\section*{Two-exciton states of hard-core excitons and the pump--probe shift}

\subsection*{1. Model and conventions}

The model system is an array of $N$ identical semiconductor quantum dots, numbered $n=1,\dots,N$. Its premises are as follows.
\begin{itemize}
\item Each dot is either empty or holds one exciton of energy $\varepsilon$. A second exciton on the same dot is excluded (hard core).
\item Electron and hole stay on the same dot, so the excitation is a Frenkel exciton. It hops as a unit between neighbouring dots with amplitude $J=-|J|<0$.
\item Excitons on different dots do not interact, and coupling to lattice vibrations is left out.
\item All dots have the same transition dipole $\mu$ along the light polarisation, and the light field is uniform over the array.
\end{itemize}
Let $b_n^\dagger$ create an exciton on dot $n$. On one dot, $b_n^2=0$ and $b_nb_n^\dagger+b_n^\dagger b_n=1$; operators of different dots commute. The Hamiltonian and the dipole operator are
\begin{equation}
H=\varepsilon\sum_n b_n^\dagger b_n-|J|\sum_{\text{bonds}}\left(b_n^\dagger b_{n+1}+b_{n+1}^\dagger b_n\right),\qquad
M=\mu\sum_n\left(b_n+b_n^\dagger\right).
\label{eq:H}
\end{equation}
An open chain has the bonds $n=1,\dots,N-1$. A ring, with $N\ge 3$, has one more bond, between dots $N$ and $1$.

The empty array $|0\rangle$ has energy zero. The pump is taken to leave the array in the one-exciton state with the largest dipole strength from $|0\rangle$; its energy is $E_1$. The probe then finds the bleach at $E_1$ and induced absorption at $E_2-E_1$, where $E_2$ is a two-exciton energy. The pump--probe shift is the distance between the two:
\begin{equation}
\Delta=(E_2-E_1)-E_1=E_2-2E_1 .
\label{eq:shift}
\end{equation}

\subsection*{2. From hard-core excitons to free fermions}

Define $P_m=1-2b_m^\dagger b_m$, which is $+1$ on an empty dot and $-1$ on a filled one. The Jordan--Wigner operators are
\begin{equation}
c_n=P_1P_2\cdots P_{n-1}\,b_n .
\label{eq:JW}
\end{equation}
Since $b_n$ changes the filling of dot $n$, $P_nb_n=-b_nP_n$, while $P_m$ commutes with $b_n$ for $m\neq n$. For $n<m$ the string in $c_m$ contains $P_n$ and the string in $c_n$ does not contain $P_m$. Exchanging $c_n$ with $c_m$ or $c_m^\dagger$ therefore gives one minus sign. On the same dot the strings cancel because $P_m^2=1$. Hence
\begin{equation}
c_nc_m^\dagger+c_m^\dagger c_n=\delta_{nm},\qquad c_nc_m+c_mc_n=0 ,
\end{equation}
which are the relations of fermions.

The number operators agree, $c_n^\dagger c_n=b_n^\dagger b_n$. In a neighbour hop all string factors cancel except $P_n$:
\begin{equation}
c_n^\dagger c_{n+1}=b_n^\dagger P_n b_{n+1}=b_n^\dagger b_{n+1}.
\label{eq:hop}
\end{equation}
The last step holds because $b_n^\dagger$ gives a nonzero result only on an empty dot, where $P_n=1$. On the open chain $H$ is thus a sum of terms quadratic in fermion operators, and its many-exciton energies are sums of energies of different orbitals.

\subsection*{3. Open chain}

The orbitals must vanish at $n=0$ and $n=N+1$:
\begin{equation}
\phi_q(n)=\sqrt{\tfrac{2}{N+1}}\,\sin\frac{\pi qn}{N+1},\qquad
e_q=\varepsilon-2|J|\cos\frac{\pi q}{N+1},\qquad q=1,\dots,N .
\end{equation}
The energy follows from $\phi_q(n+1)+\phi_q(n-1)=2\cos\!\big(\tfrac{\pi q}{N+1}\big)\phi_q(n)$. The dipole amplitude from $|0\rangle$ is $\mu\sum_n\phi_q(n)$. The sum is zero for even $q$ and $\sqrt{2/(N+1)}\,\cot\frac{\pi q}{2(N+1)}$ for odd $q$. The cotangent falls with $q$, so $q=1$ is the brightest state and $E_1=e_1$.

The lowest pair occupies $q=1$ and $q=2$, so $E_2=e_1+e_2$. Equation \eqref{eq:shift} gives
\begin{equation}
\Delta_{\text{chain}}=e_2-e_1=2|J|\left[\cos\frac{\pi}{N+1}-\cos\frac{2\pi}{N+1}\right]
\;\longrightarrow\;\frac{3\pi^2|J|}{(N+1)^2}\qquad(N\to\infty),
\label{eq:chain}
\end{equation}
where $\cos x=1-x^2/2+\dots$ was inserted.

The share of this line in the induced absorption follows from its amplitude. For $n<m$, $c_n^\dagger c_m^\dagger|0\rangle=b_n^\dagger b_m^\dagger|0\rangle$, because the strings act on empty dots. The pair wave function is therefore $\psi(n,m)=\phi_1(n)\phi_2(m)-\phi_2(n)\phi_1(m)$ for $n<m$. The configuration $(n,m)$ is reached from an exciton on $n$ or on $m$, so the amplitude is
\begin{equation}
A=\mu\sum_{n<m}\psi(n,m)\,[\phi_1(n)+\phi_1(m)] .
\end{equation}
For $N\to\infty$ set $x=n/N$, $y=m/N$, $s_q(x)=\sin\pi qx$. Renaming variables in the negative terms gives
\begin{align}
\frac{A}{\mu\sqrt N}&\to2\sqrt2\left\{\int_0^1\! s_1^2(x)\Big[\int_x^1\! s_2\,dy-\int_0^x\! s_2\,dy\Big]dx
+\int_0^1\! s_1(y)s_2(y)\Big[\int_0^y\! s_1\,dx-\int_y^1\! s_1\,dx\Big]dy\right\}\nonumber\\
&=2\sqrt2\left\{-\frac2\pi\int_0^1\!\sin^4\pi x\,dx-\frac1\pi\int_0^1\!\sin^2 2\pi y\,dy\right\}
=2\sqrt2\left\{-\frac{3}{4\pi}-\frac1{2\pi}\right\}=-\frac{5}{\sqrt2\,\pi}.
\end{align}
The strength summed over all two-exciton states is
\begin{equation}
\mu^2\sum_{n<m}[\phi_1(n)+\phi_1(m)]^2=\mu^2\Big[N-2+\Big(\sum_n\phi_1(n)\Big)^2\Big]\to\mu^2N\left(1+\frac8{\pi^2}\right).
\end{equation}
The ratio of $A^2$ to this sum tends to $25/[2(\pi^2+8)]$, or 70.0\%. The line at \eqref{eq:chain} carries more than half of the strength and is the dominant one in this limit.

\subsection*{4. Closing the ring}

The extra bond contains $b_N^\dagger b_1$. From \eqref{eq:JW},
\begin{equation}
c_N^\dagger c_1=b_N^\dagger P_1P_2\cdots P_{N-1}b_1 .
\end{equation}
Let $\nu$ be the number of excitons. After $b_1$ has acted, $\nu-1$ excitons remain, and all of them sit on dots $1$ to $N-1$, because $b_N^\dagger$ requires dot $N$ to be empty. The string equals $(-1)^{\nu-1}$, so
\begin{equation}
b_N^\dagger b_1=(-1)^{\nu-1}c_N^\dagger c_1 .
\label{eq:bc}
\end{equation}
The ring is a free-fermion ring with $c_{N+1}=(-1)^{\nu-1}c_1$. Its orbitals are $e^{ikn}/\sqrt N$ with energy $\varepsilon-2|J|\cos k$, and $e^{ikN}=(-1)^{\nu-1}$ requires
\begin{equation}
\nu=1:\ k=\frac{2\pi j}{N},\qquad\qquad \nu=2:\ k=\frac{(2j+1)\pi}{N},\qquad j\ \text{integer}.
\label{eq:k}
\end{equation}
The boundary condition depends on the parity of $\nu$, not on that of $N$.

For $\nu=1$ the dipole amplitude $\mu N^{-1/2}\sum_n e^{ikn}$ vanishes unless $k=0$. The bright state is $k=0$, with $E_1=\varepsilon-2|J|$ and strength $N\mu^2$.

\subsection*{5. Bright pairs for even and odd $N$}

Relabelling every dot $n\to n+1$ leaves $M$ and the $k=0$ state unchanged, while a pair $(k,k')$ acquires the factor $e^{i(k+k')}$. When a dot passes the end of the numbering, the minus sign of the boundary condition cancels the minus sign from reordering the two fermions. The probe therefore reaches pairs with $k+k'=0$ modulo $2\pi$, that is $(k,-k)$ with $0<k<\pi$.

The parity of $N$ enters through $k=\pi$. By \eqref{eq:k} this value is allowed for $\nu=2$ if $N$ is odd. It is its own partner modulo $2\pi$, and two fermions cannot share it, so it forms no bright pair. The bright pairs are
\begin{equation}
k=\frac{\pi}{N},\frac{3\pi}{N},\dots,k_{\max},\qquad
k_{\max}=\begin{cases}\pi-\pi/N,& N\ \text{even},\\ \pi-2\pi/N,& N\ \text{odd}.\end{cases}
\label{eq:pairs}
\end{equation}
Each has energy $2\varepsilon-4|J|\cos k$, so its line lies above the bleach by
\begin{equation}
\Delta_k=2\varepsilon-4|J|\cos k-2(\varepsilon-2|J|)=4|J|(1-\cos k).
\label{eq:Dk}
\end{equation}

Up to a phase, the pair wave function for $n<m$ is $(2/N)\sin k(m-n)$. With $r=m-n$, there are $N-r$ configurations of separation $r$. Since $kN$ is an odd multiple of $\pi$, $\sin k(N-r)=\sin kr$, and averaging the terms $r$ and $N-r$ replaces the weight $N-r$ by $N/2$. The $k=0$ exciton contributes $2\mu/\sqrt N$ for each configuration, so
\begin{equation}
A_k=\frac{2\mu}{\sqrt N}\cdot\frac2N\cdot\frac N2\sum_{r=1}^{N-1}\sin kr=\frac{2\mu}{\sqrt N}\cot\frac k2 .
\end{equation}
The sum is the imaginary part of $\sum_{r=0}^{N-1}e^{ikr}=2/(1-e^{ik})$, where $e^{ikN}=-1$ was used.

The total strength is that of $N(N-1)/2$ configurations with $4\mu^2/N$ each, which is $2(N-1)\mu^2$. The share of one line is
\begin{equation}
w_k=\frac{A_k^2}{2(N-1)\mu^2}=\frac{2}{N(N-1)}\cot^2\frac k2 .
\label{eq:w}
\end{equation}
It falls with $k$, so $k=\pi/N$ gives the strongest line. For $N>3$ put $t=\tan(\pi/2N)$. Then $\tan(3\pi/2N)=t(3-t^2)/(1-3t^2)>3t$, so every other line has less than $1/9$ of its strength. For $N=3$ there is one bright pair.

\subsection*{6. The shift as a measure of size}

With $k=\pi/N$ in \eqref{eq:Dk}, the dominant line of the ring lies above the bleach by
\begin{equation}
\Delta_{\text{ring}}=4|J|\left(1-\cos\frac\pi N\right)=8|J|\sin^2\frac{\pi}{2N}\;\longrightarrow\;\frac{2\pi^2|J|}{N^2}\qquad(N\to\infty),
\label{eq:ring}
\end{equation}
for even and odd $N$ alike. The factor $2$ replaces the factor $3$ of the open chain, and $N$ replaces $N+1$.

The $k=0$ exciton occupies each dot with probability $1/N$. Its delocalisation size, defined as the inverse of the sum of squared probabilities, is $1/(N\cdot N^{-2})=N$. If $|J|$ is known, \eqref{eq:ring} gives this size from the shift:
\begin{equation}
N=\frac{\pi}{2\arcsin\sqrt{\Delta_{\text{ring}}/(8|J|)}} .
\label{eq:inv}
\end{equation}
For the open chain, the limiting form of \eqref{eq:chain} gives the length through $N+1=\pi\sqrt{3|J|/\Delta_{\text{chain}}}$.

\subsection*{7. Numerical illustration: rings of 8 and 9 dots}

Take an assumed hopping strength $|J|=$ 5 meV. Equations \eqref{eq:pairs}, \eqref{eq:Dk}, \eqref{eq:w} and \eqref{eq:ring} give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $N=$ 8 (even) & $N=$ 9 (odd)\\
\hline
Shift of the dominant line, meV & 1.52 & 1.21\\
Limiting form $2\pi^2|J|/N^2$, meV & 1.54 & 1.22\\
Share of the dominant line, \% & 90.3 & 89.3\\
Shift of the highest bright line, meV & 38.5 & 35.3\\
\hline
\end{tabular}
\end{center}

The highest bright line lies lower in the odd ring, because $k=\pi$ forms no pair there.

Suppose a pump--probe reading on a ring of unknown size gives a shift of 1.2 meV. Equation \eqref{eq:inv} returns $N=$ 9.02. The nearest whole number is 9, so within this model the exciton extends over the odd ring.

How many dots does a measured shift stand for, and does it matter whether the array is closed into a ring? The plot shows the shift of the lowest pair, $\Delta_{\text{ring}}$ or $\Delta_{\text{chain}}$, against $N$ at fixed $|J|=$ 5 meV, with the reading of 1.2 meV as a horizontal line; the curves are drawn through all $N$, but only whole numbers correspond to arrays. The ring meets the reading close to $N=$ 9 and the open chain at a larger $N$, so the size inferred from a shift depends on how the array is closed.

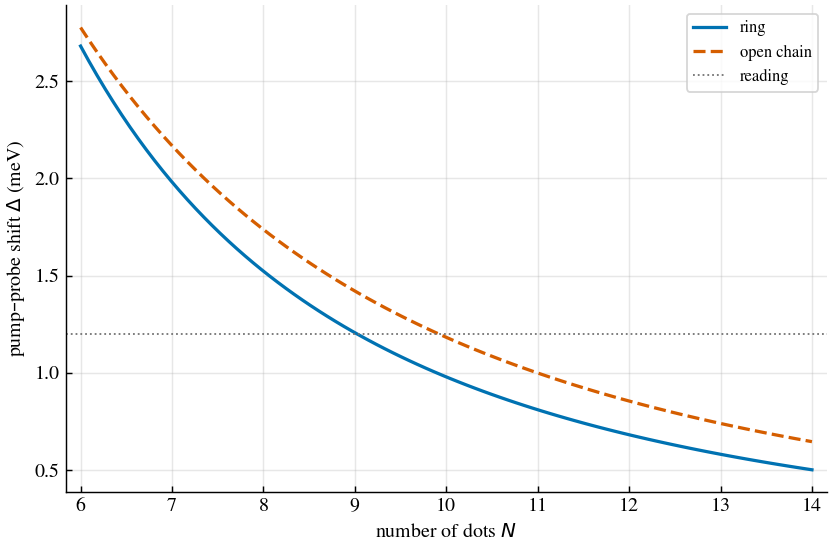

